# Where does the Kawasaki distribution come from, and why does it give $\langle e^{-\Omega_t}\rangle=1$?

## Question

A classical system is in canonical equilibrium until a constant field $F_e$ is switched on at $t=0$. The field does work at the rate $-JVF_e$, where $V$ is the volume and $J$ the dissipative flux. I am trying to derive the Kawasaki distribution,

$$f(\Gamma,t)=f_0(\Gamma)\exp\left[-\beta VF_e\int_0^t J(\Gamma(-s))\,ds\right],$$

for a field of any strength, and I am stuck on four points.

1. What does $\Gamma(-s)$ mean, given that the field is off before time zero?
2. The Gaussian isokinetic thermostat removes heat and compresses phase space. How can the same formula hold with it and without it?
3. The exponent runs along a backward trajectory. How does normalisation then give $\langle e^{-\Omega_t}\rangle=1$ for forward trajectories? Is time-reversal symmetry needed?
4. Can all this be checked on something solvable, say free carriers of n-Si accelerated by a uniform field between collisions?

## Answer

The density at a phase point differs from its initial value for two reasons: the trajectory arriving there has changed its energy, and the volume element around it has changed its size. I will derive one formula that contains both effects, evaluate it without and with the thermostat, and then integrate it over phase space.

### 1. Premises and conventions

**Dynamics.** Take $N$ classical particles of mass $m$ in a volume $V$. Collect their positions and momenta into vectors $\mathbf r$ and $\mathbf p$ with $n=3N$ components each, and write $\Gamma=(\mathbf r,\mathbf p)$. The internal energy, which excludes the coupling to the field, is

$$H_0=K+\Phi(\mathbf r),\qquad K=\frac{\mathbf p\cdot\mathbf p}{2m},$$

and the internal force is $\mathbf F=-\partial\Phi/\partial\mathbf r$. The positions are either periodic or confined by $\Phi$, so that the equilibrium density can be normalised. With the constant field on, the equations of motion are

$$\dot{\mathbf r}=\frac{\mathbf p}{m}+\mathbf C F_e,\qquad \dot{\mathbf p}=\mathbf F+\mathbf D F_e-\alpha\,\mathbf p. \tag{1}$$

The phase functions $\mathbf C$ and $\mathbf D$ specify the coupling to the field, and $\alpha$ is the thermostat multiplier. "Adiabatic" means $\alpha=0$.

I assume that the right-hand sides are smooth and that solutions exist for all positive and negative times. Let $\Gamma(s)$ be the point reached from $\Gamma$ after a time $s$ under (1). The map $\Gamma\mapsto\Gamma(s)$ is then one-to-one and onto, and its inverse is $\Gamma\mapsto\Gamma(-s)$.

This settles your first point: **$\Gamma(-s)$ is found by running (1) backward with the field on.** If the system is at $\Gamma$ at time $t$, it was at $\Gamma(-s)$ at time $t-s$. For $0\le s\le t$ that time lies within the period in which the field acts.

**Dissipative flux.** The chain rule gives $\dot H_0=\mathbf p\cdot\dot{\mathbf p}/m-\mathbf F\cdot\dot{\mathbf r}$. On inserting (1), the two terms $\mathbf F\cdot\mathbf p/m$ cancel and leave

$$\dot H_0=-JVF_e-2\alpha K,\qquad JV\equiv\mathbf F\cdot\mathbf C-\frac{\mathbf p\cdot\mathbf D}{m}. \tag{2}$$

This defines $J$ and its sign. The adiabatic power is $-JVF_e$, and $2\alpha K$ is the rate at which the thermostat removes energy.

**Adiabatic incompressibility.** I assume that the field terms have no divergence in phase space:

$$\frac{\partial}{\partial\mathbf r}\cdot\mathbf C+\frac{\partial}{\partial\mathbf p}\cdot\mathbf D=0. \tag{3}$$

In the thermostatted case I also assume that $\mathbf D$ does not depend on $\mathbf p$, and that the kinetic energy is the single constrained quantity.

**Initial ensemble.** With $\beta=1/k_BT$,

$$f_0(\Gamma)=\frac{1}{Z}\,e^{-\beta H_0(\Gamma)}\,\chi(\Gamma), \tag{4}$$

where $Z$ normalises $f_0$ to one. Without thermostat $\chi=1$, and (4) is the canonical density. With the isokinetic thermostat $\chi=\delta(K-K_0)$, so that (4) is canonical in the positions and uniform on a sphere in momentum space. Section 5 fixes the value of $K_0$. In both cases $\chi$ is constant along trajectories.

I write $\langle\cdots\rangle_0$ for an average over $f_0$ and $\langle\cdots\rangle_t$ for an average over $f(\Gamma,t)$.

### 2. The Liouville equation along a trajectory

Members of the ensemble are neither created nor destroyed, so the density obeys the continuity equation

$$\frac{\partial f}{\partial t}+\frac{\partial}{\partial\Gamma}\cdot\left(\dot\Gamma f\right)=0.$$

Define the phase-space expansion rate $\Lambda=(\partial/\partial\Gamma)\cdot\dot\Gamma$. Expanding the divergence and following the trajectory that starts at $\Gamma_0$ gives

$$\frac{d}{dt}f(\Gamma_0(t),t)=-\Lambda(\Gamma_0(t))\,f(\Gamma_0(t),t).$$

This is a linear ordinary differential equation of first order, with the solution

$$f(\Gamma_0(t),t)=f_0(\Gamma_0)\exp\left[-\int_0^t\Lambda(\Gamma_0(s'))\,ds'\right]. \tag{5}$$

By Liouville's formula for a smooth flow, the Jacobian of the map contains the same integral with the opposite sign:

$$\mathcal D_t(\Gamma_0)\equiv\det\frac{\partial\Gamma_0(t)}{\partial\Gamma_0}=\exp\left[\int_0^t\Lambda(\Gamma_0(s'))\,ds'\right]. \tag{6}$$

The product of (5) and (6) is $f_0(\Gamma_0)$, so a volume element carried by the flow keeps its probability.

We want the density at a prescribed point $\Gamma$. Choose $\Gamma_0=\Gamma(-t)$, the starting point that arrives at $\Gamma$ at time $t$. Since (1) has no explicit time dependence, $\Gamma_0(s')=\Gamma(s'-t)$. The substitution $s=t-s'$ turns (5) into

$$f(\Gamma,t)=f_0(\Gamma(-t))\exp\left[-\int_0^t\Lambda(\Gamma(-s))\,ds\right]. \tag{7}$$

### 3. The dissipation function

Next I express $f_0(\Gamma(-t))$ through $f_0(\Gamma)$. Because $dH_0(\Gamma(-s))/ds=-\dot H_0(\Gamma(-s))$, the energies at the two ends of the trajectory are related by

$$H_0(\Gamma(-t))=H_0(\Gamma)-\int_0^t\dot H_0(\Gamma(-s))\,ds.$$

The factor $\chi$ is the same at both ends, so (4) gives

$$f_0(\Gamma(-t))=f_0(\Gamma)\exp\left[\beta\int_0^t\dot H_0(\Gamma(-s))\,ds\right].$$

Insert this into (7) and combine the exponents:

$$f(\Gamma,t)=f_0(\Gamma)\exp\left[\int_0^t\Omega(\Gamma(-s))\,ds\right],\qquad \Omega\equiv\beta\dot H_0-\Lambda. \tag{8}$$

The phase function $\Omega$ is the dissipation function. Its first term accounts for the change of energy and its second for the change of volume. It remains to evaluate $\Omega$ for the two kinds of dynamics.

### 4. Without thermostat

Set $\alpha=0$. The term $\mathbf p/m$ in $\dot{\mathbf r}$ does not depend on $\mathbf r$, and the term $\mathbf F$ in $\dot{\mathbf p}$ does not depend on $\mathbf p$, so neither contributes to the divergence. The field terms contribute nothing by (3). Hence $\Lambda=0$. Equation (2) reduces to $\dot H_0=-JVF_e$, and therefore

$$\Omega=-\beta VF_e\,J. \tag{9}$$

### 5. With the Gaussian isokinetic thermostat

Write $\mathbf G=\mathbf F+\mathbf D F_e$ for the force before the constraint is applied. Gauss's principle of least constraint takes the smallest additional force that keeps $K$ fixed. That force is normal to the sphere of constant $K$, so it has the form $-\alpha\mathbf p$ used in (1). The condition $\dot K=\mathbf p\cdot(\mathbf G-\alpha\mathbf p)/m=0$ fixes the multiplier:

$$\alpha=\frac{\mathbf p\cdot\mathbf G}{\mathbf p\cdot\mathbf p}. \tag{10}$$

With this choice $K$ is conserved on every sphere with $\mathbf p\neq0$. We may therefore take the divergence in the full phase space and carry $\delta(K-K_0)$ along as a constant factor, as Section 3 did.

By the argument of Section 4, all of $\Lambda$ comes from the thermostat term:

$$\Lambda=-\frac{\partial}{\partial\mathbf p}\cdot(\alpha\,\mathbf p)=-n\alpha-\mathbf p\cdot\frac{\partial\alpha}{\partial\mathbf p}.$$

Here the premise on $\mathbf D$ enters. Since $\mathbf G$ does not depend on $\mathbf p$, the multiplier (10) is homogeneous of degree $-1$ in the momenta. Euler's theorem on homogeneous functions gives $\mathbf p\cdot\partial\alpha/\partial\mathbf p=-\alpha$, and so

$$\Lambda=-(n-1)\,\alpha. \tag{11}$$

Now put (2) and (11) into the definition of $\Omega$:

$$\Omega=-\beta VF_e\,J+\left(n-1-2\beta K\right)\alpha.$$

On the support of $f_0$ we have $K=K_0$. The bracket vanishes when the kinetic energy is matched to the temperature of the initial ensemble by

$$K_0=\frac{n-1}{2}\,k_BT, \tag{12}$$

which I take as the definition of $K_0$. Then $\Omega$ is again given by (9). At $F_e=0$ this means $\Omega=0$, and (8) shows that $f_0$ is stationary under the field-free thermostatted motion. The choice (12) thus makes (4) an equilibrium density.

This answers your second point. The thermostat lowers $\beta H_0$ at the rate $2\beta K_0\alpha$ and contracts phase volume at the rate $(n-1)\alpha$. Under (12) the two rates are equal at every point of the sphere, and they cancel in $\Omega$ for any $N$.

Inserting (9) into (8) gives, for both kinds of dynamics, the **Kawasaki distribution**

$$\boxed{f(\Gamma,t)=f_0(\Gamma)\exp\left[-\beta VF_e\int_0^tJ(\Gamma(-s))\,ds\right]} \tag{13}$$

No expansion in $F_e$ was made. The two cases share the form (13), but each has its own $f_0$ and its own trajectories $\Gamma(-s)$. The field enters through the prefactor and also through those trajectories. For any phase function $B$ whose average exists, the nonlinear response is now an average over the initial ensemble:

$$\langle B\rangle_t=\left\langle B(\Gamma)\exp\left[-\beta VF_e\int_0^tJ(\Gamma(-s))\,ds\right]\right\rangle_0. \tag{14}$$

### 6. Normalisation and the Kawasaki identity

Define the dissipation accumulated along the *forward* trajectory from $\Gamma$:

$$\Omega_t(\Gamma)\equiv\int_0^t\Omega(\Gamma(s))\,ds=-\beta VF_e\int_0^tJ(\Gamma(s))\,ds. \tag{15}$$

By (2), $\Omega_t$ is the work done by the field in units of $k_BT$.

First check that $f$ stays normalised. Change variables from $\Gamma$ to $\Gamma_0=\Gamma(-t)$ and use (5) and (6):

$$\int f(\Gamma,t)\,d\Gamma=\int f(\Gamma_0(t),t)\,\mathcal D_t(\Gamma_0)\,d\Gamma_0=\int f_0(\Gamma_0)\,d\Gamma_0=1.$$

With (8) this reads

$$\left\langle\exp\left[\int_0^t\Omega(\Gamma(-s))\,ds\right]\right\rangle_0=1. \tag{16}$$

No step leading to (16) used the sign of $t$. For negative $t$, the function $f(\Gamma,t)$ is the density obtained by carrying $f_0$ backward with the field-on flow, and it too is normalised. We may therefore replace $t$ by $-t$. With $s'=-s$ the exponent becomes

$$\int_0^{-t}\Omega(\Gamma(-s))\,ds=-\int_0^t\Omega(\Gamma(s'))\,ds'=-\Omega_t(\Gamma),$$

and (16) turns into the **Kawasaki identity**

$$\boxed{\left\langle e^{-\Omega_t}\right\rangle_0=1} \tag{17}$$

The same result can be read as a change of variables. Equations (4) and (6), together with the definition of $\Omega$, give

$$f_0(\Gamma)\,e^{-\Omega_t(\Gamma)}=f_0(\Gamma(t))\,\mathcal D_t(\Gamma). \tag{18}$$

The factor $e^{-\Omega_t}$ converts the equilibrium probability of a volume element into the equilibrium probability of its image. The images cover the whole phase space once, or the whole isokinetic surface once, so their probabilities add up to one.

As to your third point, the proof used the invertibility of the flow and did not use time-reversal symmetry. When that symmetry is present, it links (16) and (17) at the same positive $t$. Let $M(\mathbf r,\mathbf p)=(\mathbf r,-\mathbf p)$, and suppose that $\mathbf C$ is odd and $\mathbf D$ even under $M$. Then $J$ and $\alpha$ are odd, and substitution in (1) shows that $M[\Gamma(-s)]$ is the solution starting from $M\Gamma$. Hence

$$\int_0^t\Omega(\Gamma(-s))\,ds=-\Omega_t(M\Gamma).$$

Since $M$ preserves both $f_0$ and $d\Gamma$, changing variables to $M\Gamma$ in (16) gives (17) again.

### 7. The inequality

For real $x$ we have $e^{-x}\ge1-x$, with strict inequality for $x\ne0$. Put $x=\Omega_t$, assume that its mean exists, and average. By (17), $1\ge1-\langle\Omega_t\rangle_0$, that is,

$$\boxed{\langle\Omega_t\rangle_0\ge0} \tag{19}$$

Equality requires $\Omega_t=0$ for almost all initial states. For $t>0$, (15) turns (19) into a statement about the flux:

$$F_e\,\frac1t\int_0^t\langle J\rangle_s\,ds\le0.$$

The mean work done by the field is therefore non-negative. Three further consequences follow.

**Negative dissipation must occur.** Suppose that $\langle\Omega_t\rangle_0>0$ and that $\Omega_t\ge0$ with probability one. Then $e^{-\Omega_t}\le1$, with strict inequality on a set of positive probability, which contradicts (17). A positive mean thus requires some trajectories on which the system does net work against the field. For $A>0$, each state with $\Omega_t\le-A$ has $e^{-\Omega_t}\ge e^A$, so (17) also bounds their probability by $e^{-A}$.

**The mean dissipation is a relative entropy.** Evaluating (8) at the point $\Gamma(t)$ gives $\ln(f/f_0)=\Omega_t(\Gamma)$ there. Probability is carried along by the flow, so

$$\langle\Omega_t\rangle_0=\int f(\Gamma,t)\ln\frac{f(\Gamma,t)}{f_0(\Gamma)}\,d\Gamma,$$

where the ratio $f/f_0$ stands for the exponential factor in (13).

**The instantaneous rate can have either sign.** Take $\Phi=m\omega^2\,\mathbf r\cdot\mathbf r/2$, no thermostat, $\mathbf C=0$, and a constant unit vector for $\mathbf D$. The equations are linear and the initial means vanish, so $\langle\mathbf D\cdot\mathbf p\rangle_t=(F_e/\omega)\sin\omega t$. Then

$$\langle\Omega\rangle_t=\frac{\beta F_e^2}{m\omega}\sin\omega t,\qquad \langle\Omega_t\rangle_0=\frac{\beta F_e^2}{m\omega^2}\,(1-\cos\omega t).$$

The rate is negative during half of each period, while its time integral obeys (19).

### 8. Illustration: carriers accelerated between collisions

For your n-Si example I use a model n-type semiconductor. It consists of $N$ classical, non-interacting electrons of charge $-q$ in a periodic box, with an assumed isotropic effective mass $m$. They fly without collisions for an assumed time $t$. All results below belong to this model.

Let a uniform electric field of magnitude $E$ point along $-x$, so that each electron feels a force $qE$ along $+x$. In (1), set $F_e=E$, $\Phi=0$ and $\mathbf C=0$. The vector $\mathbf D$ has the entry $q$ in each of the $N$ places belonging to an $x$ component and zero elsewhere. It is constant, so (3) holds and $\mathbf D$ is independent of $\mathbf p$. Equations (2) and (9) give

$$J=-\frac{q}{mV}\sum_ip_{ix},\qquad \Omega=\frac{\beta qE}{m}\sum_ip_{ix}.$$

Thus $J$ is minus the electric current density along the field. Write $\Delta=qEt$ for the impulse given to one electron, and $v_d=\langle\sum_ip_{ix}\rangle_t/(Nm)$ for the drift velocity.

#### Free acceleration

Without thermostat, $p_{ix}(-s)=p_{ix}-qEs$. The exponent in (13) is

$$\frac{\beta qE}{m}\sum_i\int_0^t(p_{ix}-qEs)\,ds=\frac{\beta}{m}\sum_i\left(p_{ix}\Delta-\frac{\Delta^2}{2}\right).$$

Adding it to the Maxwell exponent completes a square:

$$f(\Gamma,t)=\frac1Z\exp\left[-\frac{\beta}{2m}\sum_i\left((p_{ix}-\Delta)^2+p_{iy}^2+p_{iz}^2\right)\right].$$

The Kawasaki distribution is the Maxwell distribution displaced by $\Delta$, and $v_d=\Delta/m$. Along the forward trajectory, (15) gives

$$\Omega_t=\frac{\beta}{m}\sum_i\left(p_{ix}\Delta+\frac{\Delta^2}{2}\right).$$

The initial $p_{ix}$ are independent Gaussian variables with mean zero and variance $m/\beta$. Hence $\Omega_t$ is Gaussian, with mean and variance

$$\mu=\frac{N\beta\Delta^2}{2m},\qquad \sigma^2=\frac{N\beta\Delta^2}{m}=2\mu. \tag{20}$$

The Gaussian integral gives $\langle e^{-\Omega_t}\rangle_0=e^{-\mu+\sigma^2/2}=1$, in agreement with (17). The probability of negative dissipation is

$$P_-=\tfrac12\operatorname{erfc}\left(\frac{\sqrt\mu}{2}\right). \tag{21}$$

The density $\rho(x)\propto\exp[-(x-\mu)^2/4\mu]$ of $\Omega_t$ satisfies $e^{-x}\rho(x)=\rho(-x)$. The states with $\Omega_t<0$ therefore contribute $1-P_-$ to the average in (17).

#### Isokinetic acceleration

With the thermostat, $\mathbf p$ moves on a sphere whose radius follows from (12):

$$p_0=\sqrt{(n-1)\,mk_BT}.$$

The force $\mathbf G=\mathbf DE$ is constant and has length $\sqrt N\,qE$. Let $u=\sum_ip_{ix}/(\sqrt N\,p_0)$ be the cosine of the angle between $\mathbf p$ and $\mathbf G$, and put $\gamma=\sqrt N\,qE/p_0$. Then (10) gives $\alpha=\gamma u$. Projecting (1) onto $\mathbf G$, and using $\beta p_0^2/m=n-1$ in $\Omega$, we find

$$\dot u=\gamma\,(1-u^2),\qquad \Omega=(n-1)\,\gamma u.$$

With $\theta=\gamma t$, the solution starting from $u$ is

$$u(t)=\frac{\sinh\theta+u\cosh\theta}{\cosh\theta+u\sinh\theta}. \tag{22}$$

The numerator is the derivative of the denominator with respect to $\theta$, so the time integrals in (15) and (13) are logarithms:

$$\Omega_t=(n-1)\ln(\cosh\theta+u\sinh\theta),\qquad \frac{f}{f_0}=(\cosh\theta-u\sinh\theta)^{-(n-1)}. \tag{23}$$

A uniform distribution on a sphere in $n$ dimensions gives the polar angle $\vartheta$ the weight $\sin^{n-2}\vartheta\,d\vartheta$. The initial density of $u=\cos\vartheta$ is therefore

$$w(u)=\frac{(1-u^2)^{(n-3)/2}}{\int_{-1}^1(1-z^2)^{(n-3)/2}\,dz}.$$

To check the identity, abbreviate $L=\cosh\theta+u\sinh\theta$. From (22), $1-u(t)^2=(1-u^2)/L^2$ and $du(t)/du=1/L^2$. These combine to

$$w(u(t))\,du(t)=w(u)\,L^{-(n-1)}\,du=w(u)\,e^{-\Omega_t}\,du,$$

which is (18) for this model. As $u$ runs from $-1$ to $1$, so does $u(t)$, and the integral is one.

The dissipation is negative when $L<1$, that is, for $u<-\tanh(\theta/2)$. The mean dissipation, the probability $P_-$ and the drift velocity from (14) are

$$\langle\Omega_t\rangle_0=(n-1)\int_{-1}^1w(u)\ln L\,du,\qquad P_-=\int_{-1}^{-\tanh(\theta/2)}w(u)\,du,$$

$$v_d=\frac{p_0}{m\sqrt N}\int_{-1}^1\frac{u\,w(u)\,du}{(\cosh\theta-u\sinh\theta)^{n-1}}.$$

Equation (22) maps $-\tanh(\theta/2)$ to $+\tanh(\theta/2)$, and $w$ is even. The states with $\Omega_t<0$ therefore again contribute $1-P_-$ to the average in (17).

#### Numbers

Take $N$ = 10 electrons at $T$ = 300 K in a field $E$ = 10000 V/cm. Assume an effective mass of 0.3 times the free-electron mass and a collision-free time $t$ = 0.1 ps. The impulse $\Delta$ is then 0.476 times the thermal momentum $\sqrt{mk_BT}$. For the isokinetic motion, $n$ = 30 and $\theta$ = 0.280. The last two rows of the table come from numerical integration over the initial ensemble.

| Quantity | No thermostat | Isokinetic |
|---|---|---|
| Drift velocity $v_d$ (m/s) | 5.86 × 10⁴ | 5.54 × 10⁴ |
| Mean dissipation $\langle\Omega_t\rangle_0$ | 1.13 | 1.08 |
| Mean work $k_BT\langle\Omega_t\rangle_0$ (meV) | 29.3 | 28.0 |
| Probability $P_-$ of $\Omega_t<0$ | 0.226 | 0.228 |
| Part of $\langle e^{-\Omega_t}\rangle_0$ from $\Omega_t<0$ | 0.774 | 0.772 |
| $\langle e^{-\Omega_t}\rangle_0$ | 1.0000 | 1.0000 |

The thermostat lowers the drift velocity and the mean work, and the mean dissipation is positive in both columns, as (19) requires. Without thermostat, 22.6 % of the initial states do net work against the field, and they supply 77.4 % of $\langle e^{-\Omega_t}\rangle_0$. With the thermostat the figures are 22.8 % and 77.2 %. In each case the remaining states supply the rest, and the total is one.

The probability density $\rho(x)$ of the dissipation $x=\Omega_t$ without thermostat is plotted together with the weighted density $e^{-x}\rho(x)$, for $N$ = 10 electrons and the same field, temperature and flight time, which give $\mu$ = 1.13. The weight turns the Gaussian centred at $\mu$ into its mirror image centred at $-\mu$, so the area remains one, as (17) requires. To the left of $x=0$, the area under $\rho$ is $P_-$ = 0.226, while that under the weighted curve is $1-P_-$ = 0.774.

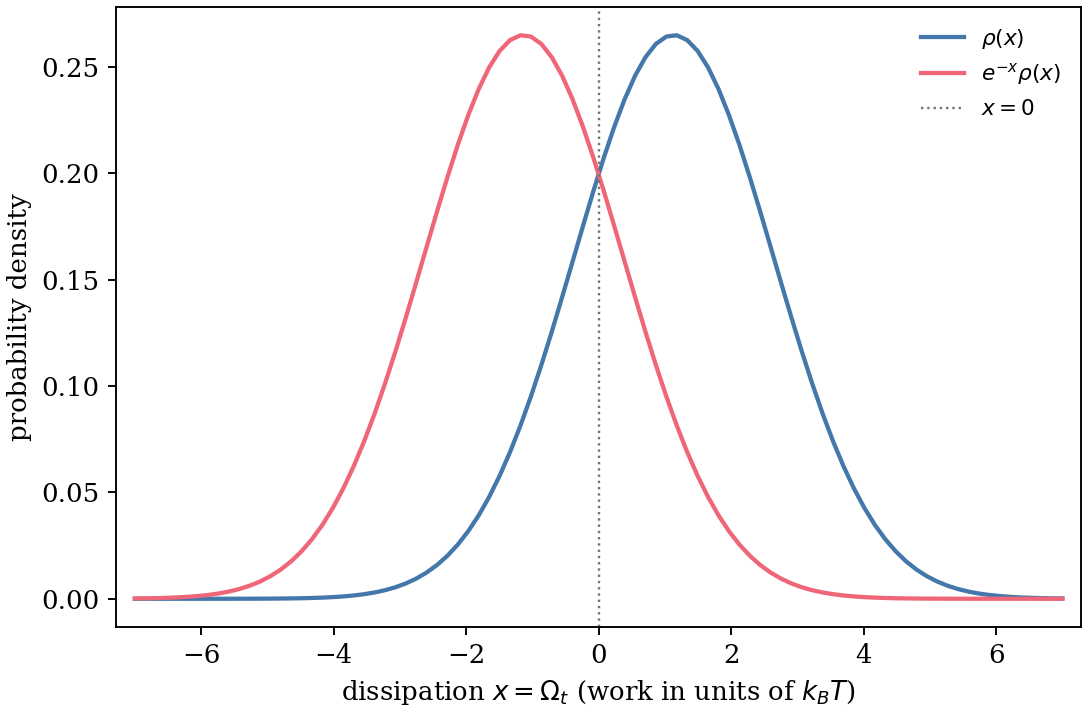

